# Critical thickness for a surface without gap states

## Model and result

Undoped Al$_x$Ga$_{1-x}$N barrier, thickness $d$, on a thick undoped GaN buffer, metal-face growth. The coordinate $z$ runs from the free surface ($z=0$) into the crystal; the heterointerface is at $z=d$.

Conventions:

- $q>0$ is the elementary charge, $\varepsilon$ the absolute permittivity of the barrier. Energies are electron energies.
- $\sigma=P_b-P_G>0$ is the polarisation charge per area at the interface, where $P_b$ and $P_G$ are the zero-field polarisations of barrier and buffer along $+z$.
- $\Delta E_C>0$ is the height of the barrier conduction edge above that of GaN at the interface. $\Delta E_V>0$ is the depth of the barrier valence edge below that of GaN.

Premises:

1. Fixed charges compensate the end charges $\mp P_G$ that belong to the buffer polarisation. The fixed sheets left are $-\sigma$ at $z=0$ and $+\sigma$ at $z=d$.
2. There are no dopants and no gap states, at the surface or elsewhere. Each conduction electron therefore leaves a hole in a valence band: $n=p$ per area.
3. The structure is in its ground state, with no applied field. Surface and channel can exchange electrons.
4. Kinetic and confinement energies are set to zero. Each gas is a thin sheet at its band edge.
5. $\sigma$ and $\varepsilon$ do not depend on $d$ or $n$.

Define the zero-field cost of moving an electron from the barrier valence edge to the GaN conduction edge:

$$E^*=E_{g,b}-\Delta E_C .$$

**Result.** A surface hole gas and a channel electron gas appear together for $d>d_v$, with

$$d_v=\frac{\varepsilon\,(E_{g,b}-\Delta E_C)}{q\,\sigma},\qquad
n=p=\frac{\sigma}{q}\left(1-\frac{d_v}{d}\right)\quad(d>d_v),$$

and $n=p=0$ for $d\le d_v$.

Since $E_{g,b}=E_{g,G}+\Delta E_C+\Delta E_V$, where $E_{g,G}$ is the GaN gap, also $E^*=E_{g,G}+\Delta E_V$. At fixed GaN gap and fixed $\Delta E_V$, the threshold does not depend on $\Delta E_C$.

## Route 1: band edges and a common Fermi level

**Field.** Let $n$ electrons per area sit at $z=d$ and $n$ holes at $z=0$. The sheet charges are then $-(\sigma-qn)$ and $+(\sigma-qn)$. The field outside the crystal is zero. Gauss's law gives

$$F_z=-\frac{\sigma-qn}{\varepsilon}\quad(0<z<d),\qquad F_z=0\quad(z>d).$$

**Edges.** Put the zero of energy at the GaN conduction edge. An electron has potential energy $-q\phi$, with $d\phi/dz=-F_z$, so the barrier edges rise towards the surface:

$$E_{C,b}(z)=\Delta E_C+\frac{q(\sigma-qn)}{\varepsilon}(d-z),\qquad E_{V,b}(z)=E_{C,b}(z)-E_{g,b}.$$

At the surface,

$$E_{V,b}(0)=-E^*+\frac{q(\sigma-qn)d}{\varepsilon}.$$

**Carrier-free state.** Set $n=0$. This is the ground state if no filled level lies above an empty one.

- Lowest empty level: the GaN conduction edge, at zero. The barrier conduction edge is nowhere below $\Delta E_C>0$.
- Filled levels: the GaN valence edge lies at $-E_{g,G}<0$. The barrier valence edge is highest at $z=0$.

The condition is therefore $E_{V,b}(0)\le 0$, or

$$\frac{q\sigma d}{\varepsilon}\le E^*\quad\Longleftrightarrow\quad d\le d_v .$$

**Above threshold.** For $d>d_v$ the carrier-free state has filled surface levels above empty channel levels, so electrons transfer. With both gases present, the Fermi level lies at both edges by premise 4:

$$E_{V,b}(0)=E_F=0\quad\Rightarrow\quad \frac{q(\sigma-qn)d}{\varepsilon}=E^* .$$

Solving for $n$,

$$n=\frac{\sigma}{q}-\frac{\varepsilon E^*}{q^2d}=\frac{\sigma}{q}\left(1-\frac{d_v}{d}\right).$$

The state is consistent: for $z>0$ the barrier valence edge lies below $E_F$, and the barrier conduction edge lies above it throughout.

## Route 2: minimum of the total energy

This route uses neither a band diagram in a field nor a Fermi level. It compares the energies per area of states with different $n$, where $0\le qn\le\sigma$.

**Energy with the dielectric response free.** Let $f$ be the magnitude of the barrier field and $\Pi$ the induced polarisation, both counted towards the surface. Gauss's law with all charges gives

$$\varepsilon_0 f=\sigma-qn-\Pi .$$

For linear response with susceptibility $\chi$, the elastic energy of the induced polarisation is $\Pi^2/(2\varepsilon_0\chi)$ per volume. The energy per area is

$$U(n,\Pi)=d\left[\frac{(\sigma-qn-\Pi)^2}{2\varepsilon_0}+\frac{\Pi^2}{2\varepsilon_0\chi}\right]+nE^* .$$

The buffer and the outside are field-free and add nothing that depends on $n$.

**Eliminate $\Pi$.** Stationarity requires

$$\frac{\Pi}{\varepsilon_0\chi}=\frac{\sigma-qn-\Pi}{\varepsilon_0}\quad\Rightarrow\quad \Pi=\frac{\chi}{1+\chi}(\sigma-qn).$$

The coefficient of $\Pi^2$ is positive, so this is a minimum. With $\varepsilon=\varepsilon_0(1+\chi)$,

$$U(n)=\frac{d\,(\sigma-qn)^2}{2\varepsilon}+nE^* .$$

**Position of the holes.** Put the hole sheet at depth $a$ instead of at the surface. The field is then $\sigma/\varepsilon$ for $z<a$ and $(\sigma-qn)/\varepsilon$ for $a<z<d$. The energy changes by

$$\frac{a\left[\sigma^2-(\sigma-qn)^2\right]}{2\varepsilon}=\frac{a\,qn\,(2\sigma-qn)}{2\varepsilon}>0\quad(0<qn\le\sigma).$$

The holes therefore sit at the surface.

**Position of the electrons.** Moving the electron sheet from the interface into the barrier by a distance $a$ adds the same field energy, plus $n\Delta E_C$. Moving it into the buffer creates a field between interface and sheet, which adds positive field energy. The electrons therefore sit at the interface, on its GaN side.

**Minimise over $n$.**

$$\frac{dU}{dn}=E^*-\frac{qd(\sigma-qn)}{\varepsilon},\qquad \frac{d^2U}{dn^2}=\frac{q^2d}{\varepsilon}>0 .$$

$U$ is convex, so the slope at $n=0$ decides:

- $E^*\ge q\sigma d/\varepsilon$: $U$ rises from $n=0$, and the minimum is the carrier-free state.
- $E^*<q\sigma d/\varepsilon$: $U$ falls at first, and the minimum lies at $dU/dn=0$.

The boundary is $d=\varepsilon E^*/(q\sigma)=d_v$. Above it, $dU/dn=0$ gives $n=(\sigma/q)(1-d_v/d)$, as in Route 1. The energy gained by the transfer is

$$U(0)-U(n)=\frac{q^2d}{2\varepsilon}\,n^2 .$$

It grows from zero at $d_v$, and so does $n$: the onset is continuous.

## What each route assumes

Both routes use premises 1–5. They differ in what they add.

| | Route 1 | Route 2 |
|---|---|---|
| Criterion | order of filled and empty levels; common $E_F$ | lowest total energy |
| Electrostatics | Gauss's law with given $\varepsilon$ | Gauss's law with energy of field and induced polarisation |
| Dielectric response | linear relation put in | quadratic elastic energy put in; linear relation follows |
| States compared | all band edges of the structure | surface-to-channel transfer, with displaced sheets |

**Relaxing premise 4.** Let confinement add a constant cost $\delta$ per electron–hole pair. In Route 2 this replaces $E^*$ by $E^*+\delta$, so the threshold rises by

$$\Delta d_v=\frac{\varepsilon\delta}{q\sigma}.$$

## Numbers for a model barrier

Composition $x$ = 0.35. GaN gap: 3.44 eV at 300 K (compiled value, Wing 2021), used as a fixed parameter of the ground-state model. Assumed parameters:

- $\Delta E_C$ = 0.5 eV and $\Delta E_V$ = 0.25 eV
- relative permittivity of the barrier 10
- $\sigma/q$ = 1.8 × 10¹³ cm$^{-2}$

The steps are:

- barrier gap: $E_{g,b}=E_{g,G}+\Delta E_C+\Delta E_V$ = 4.19 eV
- transfer cost: $E^*$ = 3.69 eV
- carrier-free barrier field: $\sigma/\varepsilon$ = 0.326 V/nm
- threshold: $d_v$ = 11.3 nm

| $d$ (nm) | $q(\sigma-qn)d/\varepsilon$ (eV) | $n=p$ (cm$^{-2}$) |
|---|---|---|
| 8 | 2.61 | 0 |
| 15 | 3.69 | 4.41 × 10¹² |
| 30 | 3.69 | 1.12 × 10¹³ |

Below $d_v$ the energy drop across the barrier grows with $d$. Above $d_v$ it stays at $E^*$, and added thickness raises $n$ instead.

The energy change $U(n)-U(0)$ per area is plotted against the transferred density $n$ for barriers of 8 nm, $d_v$ = 11.3 nm and 15 nm, with $\sigma$, $\varepsilon$ and $E^*$ held at the values above. At 8 nm the energy rises from $n=0$, and at $d_v$ it starts with zero slope. At 15 nm it falls at first and has its minimum at $n$ = 4.41 × 10¹² cm$^{-2}$, the density in the table.

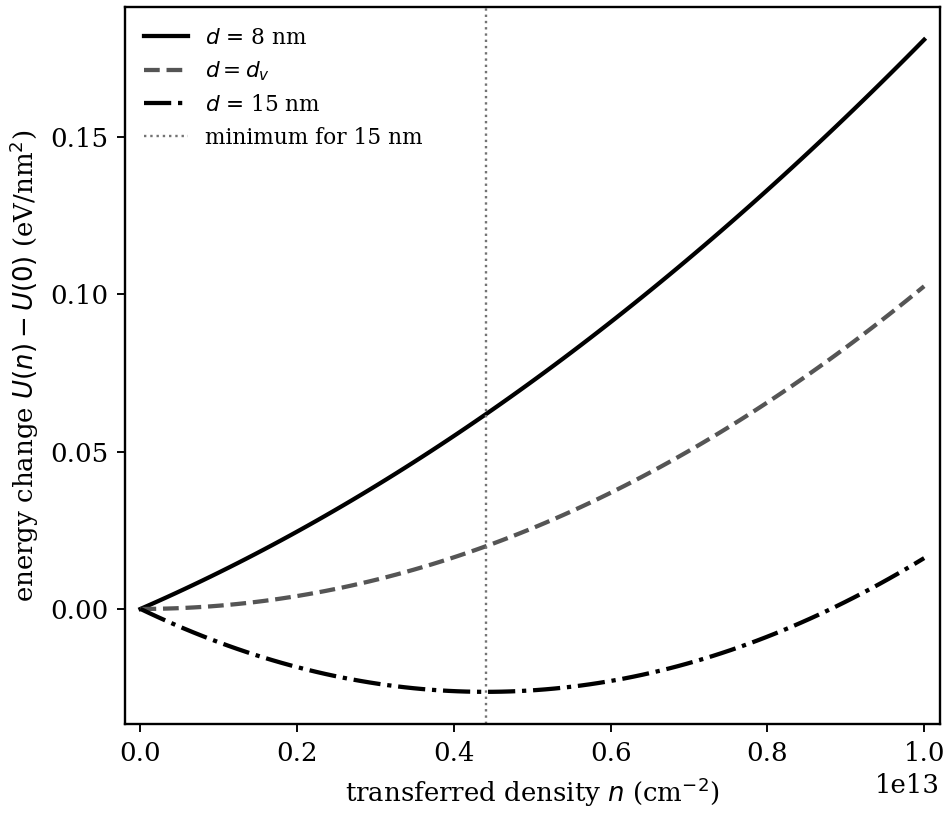

For an assumed pair cost $\delta$ = 0.1 eV, the threshold rises by 0.307 nm. These values are the model's, since they rest on the assumed parameters.